# Polar-optical mobility from the momentum trial function

**Aim.** For electrons in a non-degenerate parabolic band scattered by polar optical phonons, I want the variational estimate $\mu_1=e\tau_1/m$ that follows from a trial function proportional to momentum. I also want a proof that $\mu_1$ bounds the Boltzmann mobility $\mu$ from below, and the ratio $\mu/\mu_1$ for $\hbar\omega\ll k_BT$.

## Premises and conventions

1. SI units; electron charge $-e$; $E_k=\hbar^2k^2/2m$ and $\mathbf v=\hbar\mathbf k/m$.
2. The electrons are non-degenerate, so $f_0\propto e^{-E/k_BT}\ll1$ and Pauli factors are replaced by 1.
3. The only scatterers are longitudinal optical phonons of a single frequency $\omega$, in equilibrium at $T$, with occupation $N=1/(e^z-1)$, where $z=\hbar\omega/k_BT$.
4. Transition rates follow from the golden rule with the Fröhlich coupling in a crystal of volume $V$:
$$|M_q|^2=\frac{C}{Vq^2},\qquad C=\frac{e^2\hbar\omega}{2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$
5. The field is uniform, steady and weak, and the response is linear. Spin is conserved, and $q$ runs over all of continuous space.

With the dimensionless coupling
$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)$$
the constant becomes $C=4\pi\alpha(\hbar\omega)^2\sqrt{\hbar/2m\omega}$.

## 1. The linearised equation

Let $W_{kk'}$ be the rate from $\mathbf k$ to $\mathbf k'$. Absorption carries the factor $N$ and emission the factor $N+1=Ne^{z}$. Since $f_0$ falls by $e^{-z}$ when the energy rises by $\hbar\omega$, detailed balance holds:
$$S_{kk'}\equiv f_0(k)W_{kk'}=f_0(k')W_{k'k}=S_{k'k}.$$

I take the field $F$ along $x$ and write $f=f_0(1+\phi)$. To first order in $F$ the steady-state equation is
$$\frac{eF}{k_BT}\,v_xf_0=\sum_{k'}S_{kk'}(\phi_{k'}-\phi_k).$$
Setting $\phi=-(eF/k_BT)\chi$ gives
$$P\chi=X,\qquad (P\chi)_k=\sum_{k'}S_{kk'}(\chi_k-\chi_{k'}),\qquad X=v_xf_0 .$$

I write $(a,b)=\sum_k a_kb_k$. The current density divided by $neF$ gives
$$\mu=\frac{e}{k_BT}\frac{(\chi,X)}{\sum_kf_0}.$$
Equipartition says $\sum f_0v_x^2=(k_BT/m)\sum f_0$. Hence $\mu=e\tau_B/m$ with
$$\tau_B=\frac{(\chi,X)}{\sum_kf_0v_x^2}.$$
I take $\chi$ to be a solution for which these sums are finite.

## 2. The lower bound

Because $S$ is symmetric, so is $P$, and
$$(\psi,P\psi)=\tfrac12\sum_{kk'}S_{kk'}(\psi_k-\psi_{k'})^2\ge0 .$$
The Schwarz inequality for this non-negative form reads
$$(\psi,X)^2=(\psi,P\chi)^2\le(\psi,P\psi)(\chi,P\chi)=(\psi,P\psi)(\chi,X).$$
Therefore, for every trial function with $(\psi,P\psi)>0$,
$$(\chi,X)\ge\frac{(\psi,X)^2}{(\psi,P\psi)} .$$

A constant factor in $\psi$ cancels. The momentum trial function $\psi\propto\hbar k_x$ can thus be taken as $\psi=v_x$, for which $(\psi,X)=\sum f_0v_x^2$. This gives
$$\tau_B\ge\tau_1,\qquad \frac1{\tau_1}=\frac{(v_x,Pv_x)}{\sum_kf_0v_x^2}.$$

## 3. Evaluating $1/\tau_1$

Each emission $\mathbf k'\to\mathbf k$ is the reverse of an absorption $\mathbf k\to\mathbf k'$ and has the same $S$. The two orderings cancel the factor $\tfrac12$, so I sum over absorption alone. There $v_x'-v_x=\hbar q_x/m$, and isotropy replaces $q_x^2$ by $q^2/3$:
$$\frac1{\tau_1}=\frac{\hbar^2}{3mk_BT}\,\frac{2\pi}{\hbar}NC\int\!\frac{d^3q}{(2\pi)^3}\,\Big\langle\delta(E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega)\Big\rangle .$$
The $q^2$ of the momentum transfer has cancelled the $1/q^2$ of the coupling. The angle brackets denote the Maxwell average over $\mathbf k$.

Let $v_\parallel$ be the velocity component along $\mathbf q$. The energy change is $\hbar qv_\parallel+\hbar^2q^2/2m$, and $v_\parallel$ is Gaussian with variance $k_BT/m$. Hence
$$\langle\delta\rangle=\frac1{\hbar q}\sqrt{\frac m{2\pi k_BT}}\exp\!\left[-\frac m{2k_BT}\left(\frac\omega q-\frac{\hbar q}{2m}\right)^2\right].$$

With $y=\hbar q^2/2m\omega$, the exponent is $\frac z2-\frac z4\left(y+\frac1y\right)$. The measure becomes
$$\frac{d^3q}{(2\pi)^3}\frac1q\;\to\;\frac{q\,dq}{2\pi^2}=\frac{m\omega}{2\pi^2\hbar}\,dy .$$
The remaining integral is a standard representation of the modified Bessel function:
$$\int_0^\infty e^{-(z/4)(y+1/y)}dy=2K_1(z/2).$$

Using $Ne^{z/2}=1/[2\sinh(z/2)]$, I collect the factors:
$$\frac1{\tau_1}=\frac{C\omega}{3\pi\hbar k_BT}\sqrt{\frac m{2\pi k_BT}}\;\frac{K_1(z/2)}{\sinh(z/2)} .$$
Inserting $C$ in terms of $\alpha$ yields

$$\boxed{\;\frac1{\tau_1}=\frac{2}{3\sqrt\pi}\,\alpha\,\omega\,z^{3/2}\,\frac{K_1(z/2)}{\sinh(z/2)},\qquad \mu\ge\mu_1=\frac{e\tau_1}m\;}$$

For $z\to0$, $K_1(z/2)\to2/z$ and $\sinh(z/2)\to z/2$, so $1/\tau_1\to\dfrac{8}{3\sqrt\pi}\,\alpha\omega z^{-1/2}$.

## 4. An upper bound

To compare $\mu_1$ with $\mu$ I need control from the other side. $P$ commutes with rotations and $X$ transforms as the $x$ component of a vector. I can therefore project $\chi$ onto that symmetry and write $\chi=v_xg(E)$.

For any $\psi=v_xg$, with primes marking quantities at $\mathbf k'$, I use
$$(v_xg-v_x'g')^2=g^2(v_x^2-v_xv_x')+g'^2(v_x'^2-v_xv_x')+v_xv_x'(g-g')^2 .$$
The first two terms contribute equally to the double sum. By isotropy,
$$(\psi,P\psi)=\sum_k\frac{f_0v_x^2g^2}{\tau_m}+\Delta,\qquad \Delta=\tfrac12\sum_{kk'}S_{kk'}v_xv_x'(g-g')^2,$$
$$\frac1{\tau_m(E)}=\sum_{k'}W_{kk'}\left(1-\frac{\mathbf k\cdot\mathbf k'}{k^2}\right).$$
At fixed $k$ and $k'$ the weight $1/q^2$ grows with $\cos\theta$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$. The angular average of $v_xv_x'$ is then non-negative, and $\Delta\ge0$.

**The rate $1/\tau_m$.** With $r=k'/k$ and $c=\cos\theta$, the angular integral is
$$\int_{-1}^1\frac{1-rc}{1+r^2-2rc}\,dc=1+\frac{1-r^2}{2r}\ln\left|\frac{1+r}{1-r}\right| .$$
The energy delta function supplies $k'^2dk'\to mk'/\hbar^2$. Let $x=E/\hbar\omega$. The prefactor is $Cm/(2\pi\hbar^3k)=\alpha\omega/\sqrt x$, and $r^2=1\pm1/x$ for absorption and emission. This gives
$$\frac1{\tau_m}=\frac{\alpha\omega}{\sqrt x}\big[N H_a+(N+1)H_e\,\Theta(x-1)\big],$$
$$H_a=\sqrt{1+\tfrac1x}-\frac{\operatorname{arsinh}\sqrt x}{x},\qquad H_e=\sqrt{1-\tfrac1x}+\frac{\operatorname{arcosh}\sqrt x}{x},$$
where $\Theta$ is the unit step.

**Positivity.** With $s=\sqrt{x/(1+x)}$, expansion of the logarithm gives
$$H_a=\sum_{n\ge1}\frac{2s^{2n-1}}{4n^2-1}.$$
All terms are positive, and at $s=1$ the series telescopes to 1, so $\tfrac23s\le H_a\le1$. For emission, $\operatorname{artanh}r\le r/(1-r^2)$ gives $0\le H_e\le2r\le2$. So $\tau_m$ is positive and finite.

**The bound.** I drop $\Delta$ for the solution $\chi$ and apply the Schwarz inequality once more:
$$(\chi,X)^2=\Big(\sum f_0v_x\chi\Big)^2\le\sum\frac{f_0\chi^2}{\tau_m}\;\sum f_0v_x^2\tau_m\le(\chi,X)\sum f_0v_x^2\tau_m .$$
With $\epsilon=E/k_BT=zx$ and the average
$$\langle A\rangle_E=\frac{4}{3\sqrt\pi}\int_0^\infty\epsilon^{3/2}e^{-\epsilon}A\,d\epsilon,$$
the result is
$$\tau_1\le\tau_B\le\tau_2,\qquad\tau_2=\langle\tau_m\rangle_E .$$
For $g=1$ the term $\Delta$ vanishes, so $1/\tau_1=\langle1/\tau_m\rangle_E$. This energy integral must reproduce the Bessel formula, which checks section 3 by a separate route.

## 5. The ratio for $z\to0$

At fixed $\epsilon$, $z\to0$ sends $x\to\infty$, where $H_a,H_e\to1$ and $N\to1/z$. Thus
$$\tau_m\to t_0\sqrt\epsilon,\qquad t_0=\frac{\sqrt z}{2\alpha\omega}.$$

**From above.** The inequality $H_a\ge\tfrac23s$ gives
$$\frac{\tau_m}{t_0}\le\frac{3\sqrt{\epsilon+z}}{zN}.$$
For $z\le1$ the denominator satisfies $zN\ge1/(e-1)$, with $e$ here the base of logarithms. The right-hand side therefore has an integrable majorant under the weight $\epsilon^{3/2}e^{-\epsilon}$, and dominated convergence permits the limit inside the integral:
$$\frac{\tau_2}{t_0}\to\langle\sqrt\epsilon\rangle_E=\frac{\Gamma(3)}{\Gamma(5/2)}=\frac{8}{3\sqrt\pi}.$$

**From below.** I return to section 2 with the trial function $\psi=v_x\sqrt\epsilon$:
$$\tau_B\ge\frac{\langle\sqrt\epsilon\rangle_E^2}{\langle\epsilon/\tau_m\rangle_E+D},\qquad D=\frac{\Delta}{\sum f_0v_x^2}.$$

- The bounds on $H_a$ and $H_e$ give $t_0/\tau_m\le(3+2z)/(2\sqrt\epsilon)$. Dominated convergence then yields $t_0\langle\epsilon/\tau_m\rangle_E\to\langle\sqrt\epsilon\rangle_E$.
- For $D$ I again sum over absorption alone, with $\epsilon'=\epsilon+z$. There $|v_xv_x'|\le(2k_BT/m)\sqrt{\epsilon\epsilon'}$ and $(\sqrt{\epsilon'}-\sqrt\epsilon)^2=z^2/(\sqrt{\epsilon'}+\sqrt\epsilon)^2$. Since $\sqrt{\epsilon\epsilon'}\le(\sqrt\epsilon+\sqrt{\epsilon'})^2/4$, $D$ is at most $z^2/2$ times the Maxwell average of the total absorption rate. That rate is $2\alpha\omega N\operatorname{arsinh}(\sqrt x)/\sqrt x\le2\alpha\omega N$. Hence $t_0D\le\tfrac12z^{5/2}N\le\tfrac12z^{3/2}\to0$.

The lower bound on $\tau_B/t_0$ therefore tends to the same $8/(3\sqrt\pi)$, which fixes the limit of $\tau_B/t_0$. From section 3, $\tau_1/t_0\to3\sqrt\pi/4$. The quotient is

$$\boxed{\;\lim_{z\to0}\frac{\mu}{\mu_1}=\frac{8}{3\sqrt\pi}\cdot\frac{4}{3\sqrt\pi}=\frac{32}{9\pi}\approx 1.132\;}$$

In this limit the momentum trial function gives a mobility 11.6 % below the solution of the Boltzmann equation.

## 6. Illustration: ZnSe at 400 K

I use these compiled values for zinc-blende ZnSe:

| Quantity | Value | Source |
|---|---|---|
| electron mass at Γ, $m/m_e$ | 0.13 | Karazhanov 2005 |
| static dielectric constant $\varepsilon_s$ | 9.1 | Palmer 2008 |
| high-frequency dielectric constant $\varepsilon_\infty$ | 5.9 | Rakita 2019 |
| LO wavenumber $\tilde\nu$ | 252 cm⁻¹ | Talwar 2016 |

I assume that they can be used unchanged at 400 K and that the listed mass is the band mass $m$. The mobility below is that of the model with LO-phonon scattering alone.

With $\omega=2\pi c_0\tilde\nu$, where $c_0$ is the speed of light, the intermediate quantities are:

- phonon energy $\hbar\omega=$ 31.2 meV
- reduced phonon energy $z=$ 0.906
- coupling $\alpha=$ 0.448
- phonon occupation $N=$ 0.678

The boxed formula of section 3 gives $1/\tau_1=$ 2.76 × 10¹³ s⁻¹, or $\tau_1=$ 36.2 fs. The lower bound on the mobility is
$$\mu_1=\frac{e\tau_1}{m}=490\ \mathrm{cm^2/(V\,s)} .$$

Here $z$ is not small, so I do not apply the factor $32/(9\pi)$. The upper bound of section 4, integrated numerically, gives $\tau_2=$ 45.2 fs. The Boltzmann mobility of this model therefore satisfies
$$490\ \mathrm{cm^2/(V\,s)}\;\le\;\mu\;\le\;611\ \mathrm{cm^2/(V\,s)},$$
and the two ends differ by a factor of 1.25.

How far above $\mu_1$ can the Boltzmann mobility lie when $z$ is not small? The plot shows the upper bound $\tau_2/\tau_1$ on $\mu/\mu_1$ against $z$; the coupling $\alpha$ and the frequency prefactor cancel, so no other parameter enters. Towards small $z$ the bound approaches the exact limit $32/(9\pi)$, while towards large $z$ it rises well above it and the two bounds confine $\mu$ less tightly.

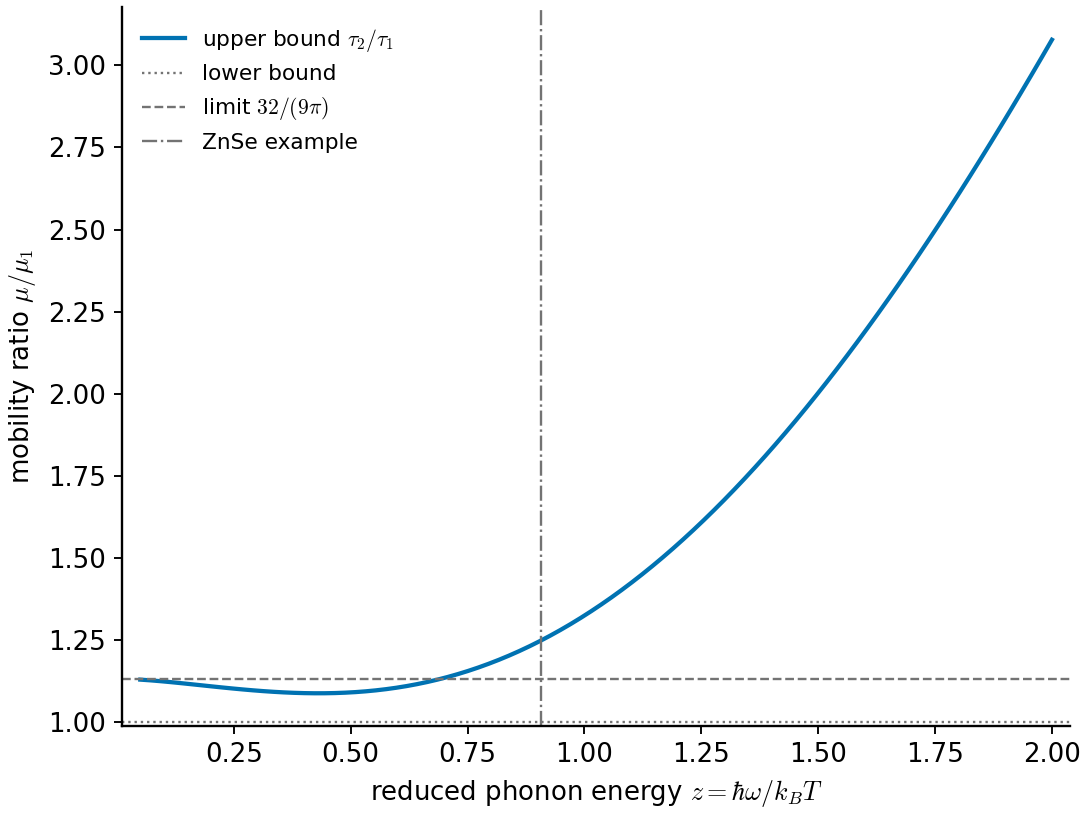

